# Gas holdup and the Lambert-W uptake curve

The Lambert-W uptake curve of a precursor-depleted flow cell rests on a quasi-steady pressure: the precursor gas is taken to follow the surface instantly. Here I keep the holdup, meaning the precursor stored in the gas volume, derive the first correction, and evaluate it for a small quartz-crystal cell dosed with trimethylaluminium (TMA).

## Model

I take a well-mixed cell of volume $V$ holding an ideal gas at uniform temperature $T$. Gas is removed at a constant volumetric rate $S$, and the precursor has partial pressure $p$. From $t=0$ a constant flow of $\Phi$ molecules per unit time enters a cell that holds no precursor. Without uptake the pressure would settle at $p_0=\Phi k_BT/S$.

The reactive surface has area $A$ and carries $N=n_sA$ identical sites, all vacant at $t=0$. Each site binds one molecule irreversibly, and by-products neither adsorb nor change $S$. I take the crystal signal to be proportional to the coverage $\theta$ and write $u=1-\theta$ for the vacant fraction. With a sticking probability $s_0u$ and the Hertz–Knudsen flux of a Maxwellian gas of molecular mass $m$,

$$\frac{du}{dt}=-kpu,\qquad k=\frac{s_0}{n_s\sqrt{2\pi mk_BT}}.$$

The balance of molecules in the gas is

$$\frac{V}{k_BT}\frac{dp}{dt}=\Phi-\frac{Sp}{k_BT}-Nkpu .$$

I define

$$D=\frac{Nk}{S/k_BT},\qquad \tau=\frac VS,\qquad \varepsilon=kp_0\tau .$$

Thus $D$ is surface consumption at zero coverage divided by gas removal, both per unit pressure, and $\varepsilon$ is the residence time $\tau$ divided by the uptake time $1/(kp_0)$. With $x=kp_0t$, $y=p/p_0$ and a prime for $d/dx$,

$$u'=-yu,\qquad \varepsilon y'=1-(1+Du)\,y,\qquad u(0)=1,\quad y(0)=0. \tag{1}$$

## Where the assumption enters

The quasi-steady step deletes $\varepsilon y'$ from (1), and with it the initial condition on $y$. The scaled pressure then equals

$$q=\frac{1}{1+Du}.$$

The remaining equation, $u'=-u/(1+Du)$, separates and gives

$$x=X(u)\equiv-\ln u+D(1-u). \tag{2}$$

Exponentiating, I get $Du\,e^{Du}=De^{D-x}$. The inverse of $X$ is therefore

$$U(x)=\frac{W\!\left(De^{D-x}\right)}{D},\qquad U'=-\frac{U}{1+DU}, \tag{3}$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=z$. Since $W(z)/z\to1$ as $z\to0$, the limit $D\to0$ restores $U=e^{-x}$.

## Keeping the holdup

The first equation of (1) gives $y=-(\ln u)'$ and $uy=-u'$. The second then reads $\varepsilon y'=1+(\ln u)'+Du'$, in which every term is a derivative. Integrating from the initial state gives, for any $\varepsilon$,

$$x=X(u)+\varepsilon y,\qquad\text{that is,}\qquad u=U(x-\varepsilon y). \tag{4}$$

Multiplied by $N/D$, this is a count of molecules. The number admitted, $\Phi t$, equals the number pumped away, $-(N/D)\ln u$, plus the number bound, $N\theta$, plus the number in the gas, $pV/k_BT$. Equation (2) omits the last entry.

By (4), each coverage is reached later than the Lambert curve predicts, by the time $\tau y$. Because $y'>0$ at $y=0$ and $y'<0$ at $y=1$, the solution stays in $0\le y<1$. The delay is therefore shorter than one residence time.

## The first correction and its remainder

To make (4) explicit I need $y$, so I follow its shortfall from the quasi-steady value, $g=q-y$, with $q$ evaluated at the true $u$. From (1),

$$g'=q'-\frac{1+Du}{\varepsilon}\,g,\qquad q'=Duyq^2,\qquad g(0)=\frac1{1+D}.$$

With $\Lambda(x)=\varepsilon^{-1}\int_0^x(1+Du)\,d\xi$, the solution is

$$g(x)=\frac{e^{-\Lambda(x)}}{1+D}+\int_0^x q'(\xi)\,e^{-[\Lambda(x)-\Lambda(\xi)]}\,d\xi .$$

Since $u$, $y$ and $q$ lie between 0 and 1, I have $0\le q'\le Du\le D$. Also $\Lambda(x)-\Lambda(\xi)\ge(x-\xi)/\varepsilon$. Hence

$$0<g\le\frac{e^{-x/\varepsilon}}{1+D}+\varepsilon D. \tag{5}$$

Putting $y=q-g$ in (4) and restoring units gives the time at which the vacant fraction has fallen to $u$:

$$t=\frac{X(u)}{kp_0}+\frac{\tau}{1+Du}-\tau g. \tag{6}$$

The middle term is the first correction. It grows from $\tau/(1+D)$ on the vacant surface to $\tau$ on the saturated one. By (5), the remainder $\tau g$ is bounded by a filling transient that decays as $e^{-t/\tau}$, plus $\tau\varepsilon D$.

For the signal at a fixed time I define the holdup lag $\Delta\theta=u-U(x)$, the quasi-steady coverage minus the true one. I let $\varepsilon\to0$ at fixed $D$, with $x\ge\varepsilon\ln(1/\varepsilon)$. Then (5) gives $g=O(\varepsilon)$ and (4) gives $u-U=O(\varepsilon)$, so $y=1/(1+DU)+O(\varepsilon)$. Expanding (4) and using the slope in (3),

$$\Delta\theta=\frac{\varepsilon\,U}{(1+DU)^2}+O(\varepsilon^2). \tag{7}$$

A bound that includes the filling transient follows from (4) as well. The slope $|U'|$ decreases with its argument, so between $x-\varepsilon y$ and $x$ it is at most $u/(1+Du)$. With $y<q$ this gives $\Delta\theta\le\varepsilon u/(1+Du)^2$. For $D\le1$ the right side increases with $u$ up to $u=1$, so at every time

$$0\le\Delta\theta\le\frac{\varepsilon}{(1+D)^2}. \tag{8}$$

## Size in a small quartz-crystal cell

I take $D$ = 0.1, $T$ = 400 K, and TMA treated as a monomer of mass 72.09 amu. The value of $D$ does not fix $\varepsilon$, so I assume the following model parameters, and the results belong to this model cell:

- volume $V$ = 10 cm³;
- reactive area $A$ = 3 cm², with inert walls elsewhere;
- site density $n_s$ = 4 nm⁻²;
- initial sticking probability $s_0$ = 0.001;
- pressure without uptake $p_0$ = 0.2 Pa.

These give an uptake time $1/(kp_0)$ of 1.29 s. The chosen $D$ requires $S$ = 257 cm³/s, so $\tau$ = 38.9 ms and $\varepsilon$ = 0.0302.

I compare the holdup lag with the effect that the Lambert curve describes, the lag that depletion causes behind the exponential curve. By (2), this depletion lag is

$$U-e^{-x}=U\left[1-e^{-D(1-U)}\right].$$

In the table, both lags are evaluated at the time when the Lambert curve reaches the listed coverage.

| Coverage | Lambert time (ms) | First-order delay, from (6) (ms) | Holdup lag, from (7) | Depletion lag |
|---|---|---|---|---|
| 1/4 | 403 | 36.2 | 0.0196 | 0.0185 |
| 1/2 | 958 | 37.0 | 0.0137 | 0.0244 |
| 3/4 | 1884 | 38.0 | 0.00718 | 0.0181 |
| 9/10 | 3084 | 38.5 | 0.00296 | 0.00861 |

Every row has $x\ge X(3/4)>\varepsilon\ln(1/\varepsilon)$, as (7) requires. By (5), the true delays fall short of the listed ones by a fraction $g/q\le e^{-X(3/4)/\varepsilon}+\varepsilon D(1+D)$, which is 0.34 %.

The correction lengthens the time to half coverage by 3.9 %, and by (8) the coverage error at no time exceeds 0.025. At half coverage the holdup lag is 56 % of the depletion lag, and at quarter coverage it is the larger of the two.

The two lags cross at a coverage of 0.27, below which the holdup that the Lambert curve omits outweighs the depletion that it describes. I plot both against the Lambert coverage $1-U$ for $D$ = 0.1 and $\varepsilon$ = 0.0302, starting at 1/10, where the filling transient has died away enough for (7) to apply. The holdup lag falls steadily and stays under the bound (8), whereas the depletion lag peaks near half coverage.

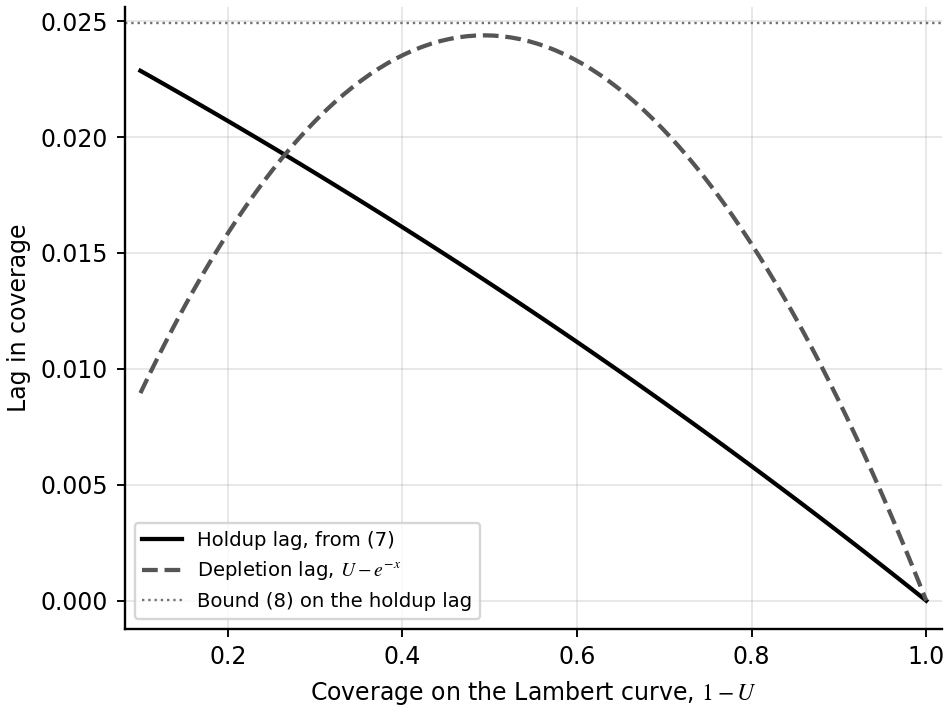

## Consequence for a measured $D$

As $x\to\infty$, equation (4) forces $u\to0$. Then $q\to1$ and $q'\to0$, so $g\to0$ and $y\to1$. For any $\varepsilon$, equation (4) becomes

$$\ln u+kp_0t\;\longrightarrow\;D+\varepsilon. \tag{9}$$

The late-time slope of $\ln u$ against $t$ is still $-kp_0$, but the intercept, which the Lambert curve identifies with $D$, is $D+\varepsilon$. The relative bias is

$$\frac{\varepsilon}{D}=\frac{p_0V}{Nk_BT},$$

the number of molecules in the cell at pressure $p_0$ divided by the number of sites. This ratio contains neither $k$ nor $S$, so faster pumping at fixed $p_0$ leaves it unchanged.

In the model cell there are 3.62 × 10¹⁴ molecules against 1.20 × 10¹⁵ sites. The intercept is 0.130, which overstates $D$ by 30 %. To hold the bias below a tenth of $D$, I would need $p_0$ below 0.066 Pa.

Equation (9) also gives me two ways to remove the bias. Since $\varepsilon$ is proportional to $p_0$ and $D$ is independent of it, the intercept is linear in $p_0$ and extrapolates to $D$ at zero pressure. Alternatively, with $\tau$ known, I count time from $t=\tau$, which returns the intercept to $D$. What then remains of the first-order delay in (6) is $-\tau Du/(1+Du)$, whose magnitude is at most $\tau D/(1+D)$, or 3.54 ms in this cell.